**Tip curl of a released cantilever from a stress gradient**

**Result**

Let a flat isotropic film carry the equibiaxial residual stress

σ(z) = σ₀ + Gz,

where z is measured upward from the mid-plane, away from the substrate, and tension is positive. A cantilever of length L made from this film takes, on release, the curvature

κ = (1 − ν)G/E

and the tip deflection

δ = κL²/2 = (1 − ν)GL²/(2E).

E is Young's modulus and ν is Poisson's ratio. Positive κ and δ mean upward curl, so a film with more tension at its top face curls away from the substrate. The mean stress σ₀ does not enter δ. Neither does the thickness t when G is given.

**Premises**

1. The film is homogeneous, isotropic and linearly elastic, with E > 0 and −1 < ν < 1/2. Strains and rotations are small.
2. While the film is held flat, σ_xx = σ_yy = σ(z), and all other stress components vanish. G and σ₀ are constants.
3. After release no load acts on the beam. Gravity and electrostatic force are absent.
4. The beam runs along x from its root at x = 0 to its tip at x = L, with y across its width. The anchor fixes the displacement and the rotation at the root point x = y = z = 0 and applies no other restraint. In particular, the root section may contract and bend across the width.

Displacements u, v, w along x, y, z are counted from the flat, held state.

**Proof**

*Step 1: the strain that removes the stress.* The stress after release is the residual stress plus the elastic stress produced by the displacement. It vanishes everywhere if the elastic part is −σ(z) along x and y and zero in all other components. Hooke's law then requires

ε_xx = ε_yy = [−σ(z) + νσ(z)]/E = −(1 − ν)(σ₀ + Gz)/E,

ε_zz = −ν[−σ(z) − σ(z)]/E = 2ν(σ₀ + Gz)/E,

and zero shear strains.

*Step 2: a displacement with this strain.* Integrating ε_xx over x and ε_yy over y suggests

u = −(1 − ν)(σ₀ + Gz)x/E,

v = −(1 − ν)(σ₀ + Gz)y/E.

The shear strain ε_xz = (∂u/∂z + ∂w/∂x)/2 must vanish, which gives

∂w/∂x = −∂u/∂z = (1 − ν)Gx/E = κx.

In the same way ε_yz = 0 gives ∂w/∂y = κy. Integrating these two conditions together with ∂w/∂z = ε_zz yields

w = κ(x² + y²)/2 + (2ν/E)(σ₀z + Gz²/2).

The remaining shear strain, ε_xy = (∂u/∂y + ∂v/∂x)/2, is zero because u does not contain y and v does not contain x. All six strains of Step 1 are therefore reproduced by one continuous displacement field. The released beam is free of stress at every point, so it satisfies equilibrium and has traction-free faces.

*Step 3: uniqueness.* Suppose that a second displacement field also satisfied equilibrium with traction-free faces. The difference of the two fields would be an elastic field without body force or surface traction. Its strain energy equals half the work of these loads and is therefore zero. Under premise 1 the energy density is positive for any nonzero strain, so the difference has no strain and is a rigid motion.

The anchor removes this freedom. At the origin u = v = w = 0. The rotation components there,

(∂w/∂y − ∂v/∂z)/2 = κy,

(∂u/∂z − ∂w/∂x)/2 = −κx,

(∂v/∂x − ∂u/∂y)/2 = 0,

vanish as well. The field of Step 2 thus already meets the anchor condition.

*Step 4: the tip.* On the centre line y = z = 0 the deflection is w = κx²/2. Setting x = L gives

δ = (1 − ν)GL²/(2E). ∎

**Moment balance and the role of the anchor**

Thin-plate theory gives the same curvature by a second route and shows what a transverse restraint changes. Take plane stress and straight normals, with mid-plane strains e_x, e_y and upward curvatures k_x, k_y. The strains are e_x − zk_x and e_y − zk_y, so the stress along x after release is

σ_x = σ₀ + Gz + E[e_x + νe_y − z(k_x + νk_y)]/(1 − ν²).

Terms independent of z have no moment about the mid-plane. The moment per unit width is therefore

∫ zσ_x dz = (t³/12)[G − E(k_x + νk_y)/(1 − ν²)],

with the integral running from −t/2 to t/2. The moment about the other axis follows by exchanging x and y.

*Both curvatures free.* Both moments vanish, so

k_x + νk_y = νk_x + k_y = (1 − ν²)G/E.

The solution is k_x = k_y = (1 − ν)G/E, in agreement with the proof. The factor t³/12 multiplies both the residual moment and the bending stiffness, and so it cancels.

*Transverse curvature held at zero.* With k_y = 0 and no moment along x,

k_x = (1 − ν²)G/E = (1 + ν)κ.

A restraint that keeps the whole beam straight across its width thus multiplies the curvature by 1 + ν.

**Consequences**

- If the difference between the face stresses, Δσ = σ(t/2) − σ(−t/2), is given instead of G, then G = Δσ/t and δ = (1 − ν)ΔσL²/(2Et). At fixed Δσ the deflection is inversely proportional to the thickness.
- The mean stress changes the centre-line length by u(L, 0, 0) = −(1 − ν)σ₀L/E. A tensile mean stress shortens the beam.
- Replace the parabola by a circular arc of the same length L and curvature κ > 0. Its tangent angle at arc length s is κs, and its height is ∫ sin(κs) ds = (1 − cos κL)/κ, with s running from 0 to L. Since 0 ≤ θ − sin θ ≤ θ³/6 for θ ≥ 0, integration shows that the parabola exceeds the arc by at most the fraction (κL)²/12 of δ.

**Illustration: a sputtered aluminium switch beam**

The beam has length L = 0.1 mm and thickness t = 2000 nm. Before release the given stresses are 20 MPa at the bottom face and 40 MPa at the top face, both tensile, with a linear profile between them. Hence

G = Δσ/t = 10 GPa/mm.

The film is modelled as a dense polycrystal without preferred orientation. Its elastic constants come from the room-temperature crystal values compiled by D. N. Blaschke: C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa. The bulk modulus is

B = (C₁₁ + 2C₁₂)/3 = 75.9 GPa.

For the shear modulus μ the model takes the Hill average, the arithmetic mean of the Voigt and Reuss values:

μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 26.3 GPa,

μ_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 26.0 GPa,

μ = (μ_V + μ_R)/2 = 26.1 GPa.

The isotropic relations then give

E = 9Bμ/(3B + μ) = 70.4 GPa,

ν = (3B − 2μ)/[2(3B + μ)] = 0.345.

The curvature and the tip deflection follow:

κ = (1 − ν)G/E = 0.0930 mm⁻¹, a radius of 10.7 mm,

δ = κL²/2 = 465 nm.

The top face carries the larger tension, so the tip rises and the gap beneath it widens by δ. The tip slope is κL = 0.00930. The bound (κL)²/12 limits the relative difference between parabola and arc to 7.2 × 10⁻⁶.

Step 4 gives the centre-line deflection w = κx²/2, plotted here from root to tip for the aluminium beam with G = 10 GPa/mm, E = 70.4 GPa and ν = 0.345. The free beam leaves its root with zero slope and rises to 465 nm at the tip. The second curve shows the same beam kept straight across its whole width, which multiplies the deflection by 1 + ν and brings the tip to 626 nm.

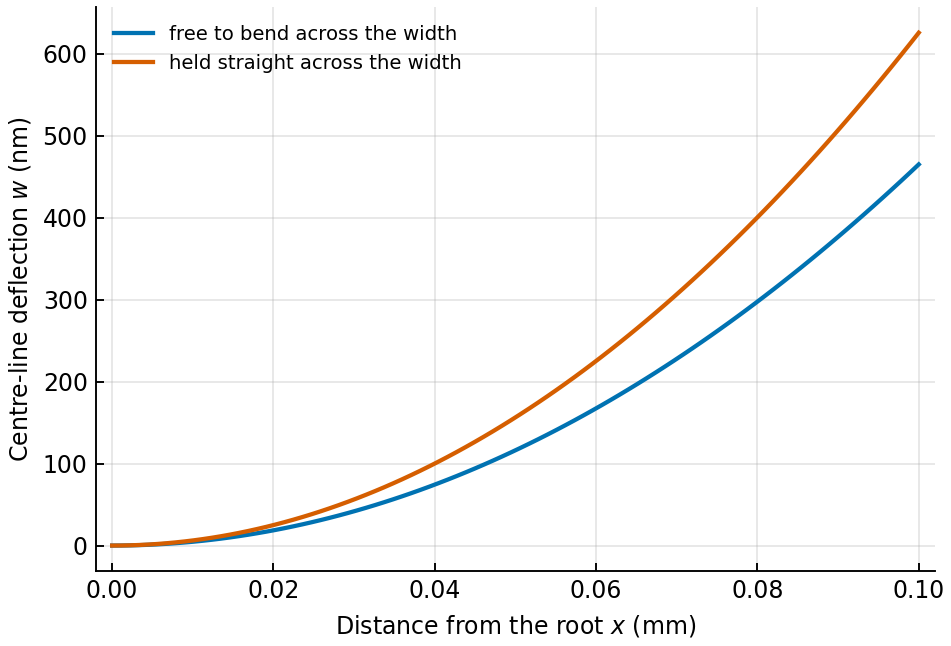

For this model beam, the sputtered film curls upward by **465 nm** at its tip.